# The Klein–Gordon level as a lower bound to the Salpeter ground state

A particle with the dispersion $\sqrt{m^2c^4+c^2p^2}$ has a Hamiltonian that contains the square root of a differential operator. The problems below bound its ground-state energy from below with the Klein–Gordon equation, which has no such root. A trial function supplies an upper bound, and the two bounds enclose the energy of a particle bound to a point charge with $Z$ = 47.

## Conventions and premises

The particle is spinless, has mass $m$ and moves in three dimensions in a static potential energy $V(\mathbf r)$. Energies include the rest energy. Until units are restored, energies are measured in $mc^2$, momenta in $mc$ and lengths in $\hbar/(mc)$, so that $\mathbf p=-i\nabla$.

Angle brackets denote mean values, with $\langle p^2\rangle=\int|\nabla\psi|^2\,d^3r$. A wave function is called *admissible* if it is normalised and has finite $\langle p^2\rangle$. An operator inequality $A\le B$ means $\langle A\rangle\le\langle B\rangle$ in every admissible state.

The **spinless Salpeter equation** is

$$H\psi=(T+V)\psi=E\psi,\qquad T=\sqrt{1+p^2},\tag{1}$$

where $T$ multiplies each Fourier component of $\psi$ by $\sqrt{1+p^2}$. Its ground-state energy is $E_S$.

The **Klein–Gordon equation** in the same potential is

$$(E-V)^2\phi=(1+p^2)\,\phi.\tag{2}$$

Its ground level $E_{KG}$ is the smallest positive $E$ with an admissible solution.

The potential is attractive and no deeper than a Coulomb potential of strength $\gamma$:

$$-\frac{\gamma}{r}\le V\le 0,\qquad 0<\gamma<\frac12.\tag{3}$$

The Coulomb case is $V=-\gamma/r$. For a charge $-e$ bound to a fixed point charge $Ze$, the strength is $\gamma=Z\alpha$, with $\alpha$ the fine-structure constant.

## Problem 1. An inequality from a complete square

Show that for real $\sigma$, for $\kappa\ge0$ and for every admissible state,

$$\left\langle p^2-\frac{\sigma(1-\sigma)}{r^2}-\frac{2\sigma\kappa}{r}\right\rangle\ge-\kappa^2.\tag{4}$$

Find the state that gives equality, and deduce a bound on $\langle r^{-2}\rangle$.

**Solution.** Put $q(r)=\kappa+(1-\sigma)/r$ and let $\hat{\mathbf r}$ be the radial unit vector. For a smooth, decaying $\psi$, expand the following square and integrate its cross term by parts:

$$0\le\int|\nabla\psi+q\,\hat{\mathbf r}\,\psi|^2\,d^3r=\left\langle p^2+q^2-\nabla\cdot(q\,\hat{\mathbf r})\right\rangle.$$

The surface term at the origin vanishes because $r^2q\to0$. Since $\nabla\cdot(q\,\hat{\mathbf r})=2\kappa/r+(1-\sigma)/r^2$,

$$q^2-\nabla\cdot(q\,\hat{\mathbf r})=\kappa^2-\frac{2\sigma\kappa}{r}-\frac{\sigma(1-\sigma)}{r^2}.$$

This gives (4), which extends to all admissible states because they are limits of smooth ones.

Equality requires $\nabla\phi=-q\,\hat{\mathbf r}\,\phi$, so that

$$\phi\propto r^{\sigma-1}e^{-\kappa r}.\tag{5}$$

Taking the divergence gives $\nabla^2\phi=[q^2-\nabla\cdot(q\,\hat{\mathbf r})]\phi$. Hence $\phi$ is an eigenfunction of the operator in (4), with eigenvalue $-\kappa^2$. Near the origin $r^2|\nabla\phi|^2$ behaves as $(1-\sigma)^2r^{2\sigma-2}$, so $\phi$ is admissible for $\sigma>1/2$ and $\kappa>0$.

The choice $\sigma=1/2$, $\kappa=0$ in (4) gives Hardy's inequality,

$$\langle r^{-2}\rangle\le4\langle p^2\rangle.\tag{6}$$

## Problem 2. The Klein–Gordon ground level of the Coulomb potential

Find $E_{KG}$ for $V=-\gamma/r$.

**Solution.** Expanding the square in (2) gives an equation of Schrödinger form,

$$\left(p^2-\frac{\gamma^2}{r^2}-\frac{2E\gamma}{r}\right)\phi=(E^2-1)\,\phi.$$

Its operator is that of (4) if $\sigma(1-\sigma)=\gamma^2$ and $\sigma\kappa=E\gamma$. The first condition has two roots, and admissibility selects the one above $1/2$:

$$\sigma=s\equiv\frac{1+\sqrt{1-4\gamma^2}}{2},\qquad\kappa=\frac{E\gamma}{s}.\tag{7}$$

Because $\gamma^2=s(1-s)$, we have $1+\gamma^2/s^2=1/s$. For any $E>0$, inequality (4) therefore becomes

$$\left\langle\left(E+\frac{\gamma}{r}\right)^2-1-p^2\right\rangle\le E^2-1+\kappa^2=\frac{E^2}{s}-1,\tag{8}$$

with equality for the function (5).

A solution of (2) makes the left side zero, so its energy obeys $E^2\ge s$. At $E^2=s$ the eigenvalue $-\kappa^2$ equals $E^2-1$, and the function (5) solves (2). The ground level is thus

$$E_{KG}=\sqrt s.\tag{9}$$

## Problem 3. What a Salpeter eigenstate shares with the Klein–Gordon equation

Let $V$ obey (3), and take $H$ to have a normalised ground state $\psi$ with $E_S<1$. Show that $E_S>0$, that $\psi$ is admissible, and that

$$\left\langle(E_S-V)^2-1-p^2\right\rangle_\psi=0.\tag{10}$$

**Solution.** Premise (3) and Hardy's inequality give

$$V^2\le\frac{\gamma^2}{r^2}\le4\gamma^2p^2\le4\gamma^2T^2.$$

By the Löwner–Heinz theorem, taking square roots preserves an inequality between non-negative self-adjoint operators. Hence $|V|\le2\gamma T$, and since $T\ge1$,

$$H\ge(1-2\gamma)T\ge1-2\gamma>0.$$

The inequality $V^2\le4\gamma^2T^2$ also says that the norm of $V\chi$ is at most $2\gamma$ times that of $T\chi$ for any admissible $\chi$. This factor is below 1, which is the condition of the Kato–Rellich theorem: $H$ is self-adjoint on the same functions as $T$. Its normalised eigenfunctions therefore have finite $\langle1+p^2\rangle$ and are admissible.

Now write (1) as

$$T\psi=(E_S-V)\psi$$

and take the squared norm of each side. The left side gives $\langle1+p^2\rangle$ and the right side gives $\langle(E_S-V)^2\rangle$, which proves (10). No step has interchanged $T$ and $V$, which do not commute. The Salpeter ground state satisfies the Klein–Gordon equation on average, and so it can serve as a trial function for that equation.

## Problem 4. The lower bound

Under the premises of Problem 3, prove that $E_{KG}\le E_S$. Then specialise to the Coulomb potential.

**Solution.** For $E>0$ define

$$F(E)=\sup_\chi\left\langle(E-V)^2-1-p^2\right\rangle_\chi,$$

where the supremum (least upper bound) runs over admissible $\chi$. This function has three properties.

1. **It is finite and continuous.** Premise (3) gives $(E-V)^2\le(E+\gamma/r)^2$, so (8) yields $F(E)\le E^2/s-1$. In particular, $F<0$ for $E<\sqrt s$. As a finite supremum of convex functions of $E$, it is convex and hence continuous.

2. **It increases strictly.** For $E_2>E_1>0$ and any $\chi$, the mean value rises by $(E_2-E_1)(E_1+E_2-2\langle V\rangle)$. Because $V\le0$, this rise is at least $E_2^2-E_1^2$.

3. **It is non-negative at $E_S$.** By (10), the choice $\chi=\psi$ already gives zero.

Consequently $F$ has a single zero $E_0$, and $\sqrt s\le E_0\le E_S$.

It remains to identify $E_0$. The condition $F(E_0)=0$ says that the spectrum of the Schrödinger operator $p^2+2E_0V-V^2$ begins at $E_0^2-1$, which is negative. The potential in this operator vanishes at infinity, and by (6) the kinetic term dominates its singularity at the origin, so its continuum begins at zero. The bottom of the spectrum is therefore a bound state, and that state solves (2) with $E=E_0$.

Any other admissible solution of (2) with positive energy $E$ gives $F(E)\ge0$, and so $E\ge E_0$. Thus $E_0$ is the Klein–Gordon ground level, and

$$E_{KG}\le E_S.\tag{11}$$

For the Coulomb potential, insert (7) and (9) and restore the units. The result is the **Martin–Roy bound**:

$$\boxed{E_S\ge mc^2\sqrt{\frac{1+\sqrt{1-4(Z\alpha)^2}}{2}}}\tag{12}$$

It holds for a spinless particle in the field of a fixed point charge with $0<Z\alpha<1/2$.

## Problem 5. An upper bound, and the order to which the levels agree

For $V=-\gamma/r$, use the trial function $\chi=\sqrt{a^3/\pi}\,e^{-ar}$, with $a>0$, to bound $E_S$ from above. Show that $E_S$ and $E_{KG}$ agree through order $\gamma^4$.

**Solution.** The Fourier transform of $\chi$ gives the probability density for the magnitude of the momentum,

$$n(p)=\frac{32a^5}{\pi}\,\frac{p^2}{(p^2+a^2)^4}.$$

Its moments are $\langle p^2\rangle=a^2$ and $\langle p^4\rangle=5a^4$, and in position space $\langle1/r\rangle=a$. The variational principle gives, for every $a$,

$$E_S\le U(a)=\int_0^\infty n(p)\sqrt{1+p^2}\,dp-\gamma a.\tag{13}$$

Since $\sqrt{1+p^2}\le1+p^2/2$, we have $U(\gamma)\le1-\gamma^2/2<1$. The continuum of $H$ begins at 1 (Herbst's theorem for the Coulomb potential, valid for $\gamma<2/\pi$). The bound ground state taken as a premise in Problem 3 therefore exists in the Coulomb case.

The moment $\langle p^6\rangle$ diverges, so we expand the root with a remainder. With $t=\sqrt{1+p^2}$,

$$t=1+\frac{p^2}{2}-\frac{p^4}{8}+R,\qquad R=\frac{(t-1)^3(t+3)}{8}\ge0.$$

To bound the mean remainder, use $n(p)\le32a^5/(\pi p^6)$ and $p^6=(t-1)^3(t+1)^3$, and then substitute $p=2u/(1-u^2)$:

$$\langle R\rangle\le\frac{32a^5}{\pi}\int_0^\infty\frac{t+3}{8(t+1)^3}\,dp=\frac{32a^5}{\pi}\int_0^1\frac{(2-u^2)(1+u^2)}{16}\,du=\frac{64a^5}{15\pi}.$$

Setting $a=\gamma$ in (13) now gives

$$E_S\le P(\gamma)\equiv1-\frac{\gamma^2}{2}-\frac{5\gamma^4}{8}+\frac{64\gamma^5}{15\pi}.\tag{14}$$

On the other side, (7) expands as $s=1-\gamma^2-\gamma^4-2\gamma^6+O(\gamma^8)$, and its square root is

$$E_{KG}=1-\frac{\gamma^2}{2}-\frac{5\gamma^4}{8}-\frac{21\gamma^6}{16}+O(\gamma^8).$$

Combining this with (11) and (14),

$$0\le E_S-E_{KG}\le\frac{64\gamma^5}{15\pi}+O(\gamma^6).$$

The lower bound (12) thus reproduces the Salpeter ground-state energy through order $(Z\alpha)^4$.

## Problem 6. A donor in a non-parabolic band

A model semiconductor has one isotropic conduction band, whose kinetic energy $W$ obeys, in SI units,

$$W\left(1+\frac{W}{2\Delta}\right)=\frac{p^2}{2m^*}.$$

A donor adds the potential energy $-e^2/(4\pi\varepsilon_0\varepsilon_r r)$. Bound its binding energy $B$ for the assumed parameters $m^*/m_e$ = 0.04, $\Delta$ = 0.2 eV and $\varepsilon_r$ = 12, where $m_e$ is the electron mass.

**Solution.** With $v=\sqrt{\Delta/m^*}$, the positive root of the band equation satisfies

$$W+\Delta=\sqrt{\Delta^2+v^2p^2}.$$

The model Hamiltonian, shifted by $\Delta$, is therefore (1) with $mc^2$ replaced by $\Delta$ and $c$ by $v$. The Coulomb strength is

$$\gamma=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r\hbar v},$$

which equals 0.194 and satisfies (3). Since $B=\Delta(1-E_S)$, the lower bound on the energy becomes an upper bound on the binding:

$$\Delta\,[1-P(\gamma)]\le B\le\Delta\,(1-\sqrt s).$$

The model donor is bound by between 3.88 and 3.97 meV. A parabolic band with the same mass gives $\Delta\gamma^2/2$ = 3.78 meV, which lies below this interval.

## Problem 7. The Coulomb potential with Z = 47

A single spinless particle of charge $-e$, assumed to have the electron mass, is bound to a fixed point charge with $Z$ = 47. Check that (12) applies, enclose the Salpeter ground-state energy, and compare the binding energy $B=mc^2-E_S$ with the non-relativistic value $B_0=mc^2\gamma^2/2$.

**Solution.** The strength is $\gamma=Z\alpha$ = 0.3430. This is below $1/2$, a condition met by whole numbers $Z$ up to 68.

For the lower bound, (7) gives $s$ = 0.86382, and so $E_{KG}/mc^2=\sqrt s$ = 0.92942.

For the upper bound, (14) gives $P(\gamma)$ = 0.93898. Every $a$ in (13) yields a valid bound, so we may tighten this one by minimising the integral numerically. The minimum lies at $a_*$ = 0.414, where $U(a_*)$ = 0.93500.

With $mc^2$ = 511.0 keV, the results are:

| Expression | Relation to $E_S$ | Energy in units of $mc^2$ | Binding energy in keV |
|---|---|---|---|
| Non-relativistic, $1-\gamma^2/2$ | upper bound | 0.94118 | 30.05 |
| Polynomial, $P(\gamma)$ | upper bound | 0.93898 | 31.18 |
| Optimised trial function, $U(a_*)$ | upper bound | 0.93500 | 33.21 |
| Klein–Gordon, $\sqrt s$ | lower bound | 0.92942 | 36.07 |

The last two rows enclose the Salpeter ground state of this model:

**33.21 keV ≤ $B$ ≤ 36.07 keV.**

The midpoint, 34.6 keV, differs from the model's binding energy by at most the half-width of the interval, 1.43 keV. The relativistic kinetic energy raises the binding above $B_0$ by at least 10.5 percent, and the Klein–Gordon level limits that increase to at most 20.0 percent.

The charge number $Z$ runs up to 68 in the figure, which shows the three bounds on $B/B_0$, with $a$ optimised anew at each $Z$ and with $Z$ = 47 marked. The Salpeter value lies between the Klein–Gordon curve and that of the optimised trial function. The bounds merge at small $Z$, where the energies agree through order $(Z\alpha)^4$, but as $Z\alpha$ approaches $1/2$ the Klein–Gordon bound rises steeply and the polynomial bound drops below the non-relativistic value.

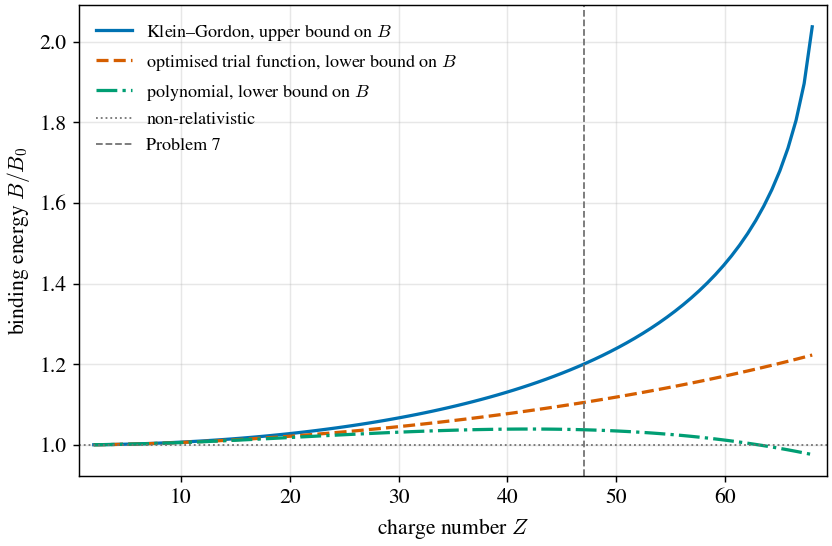

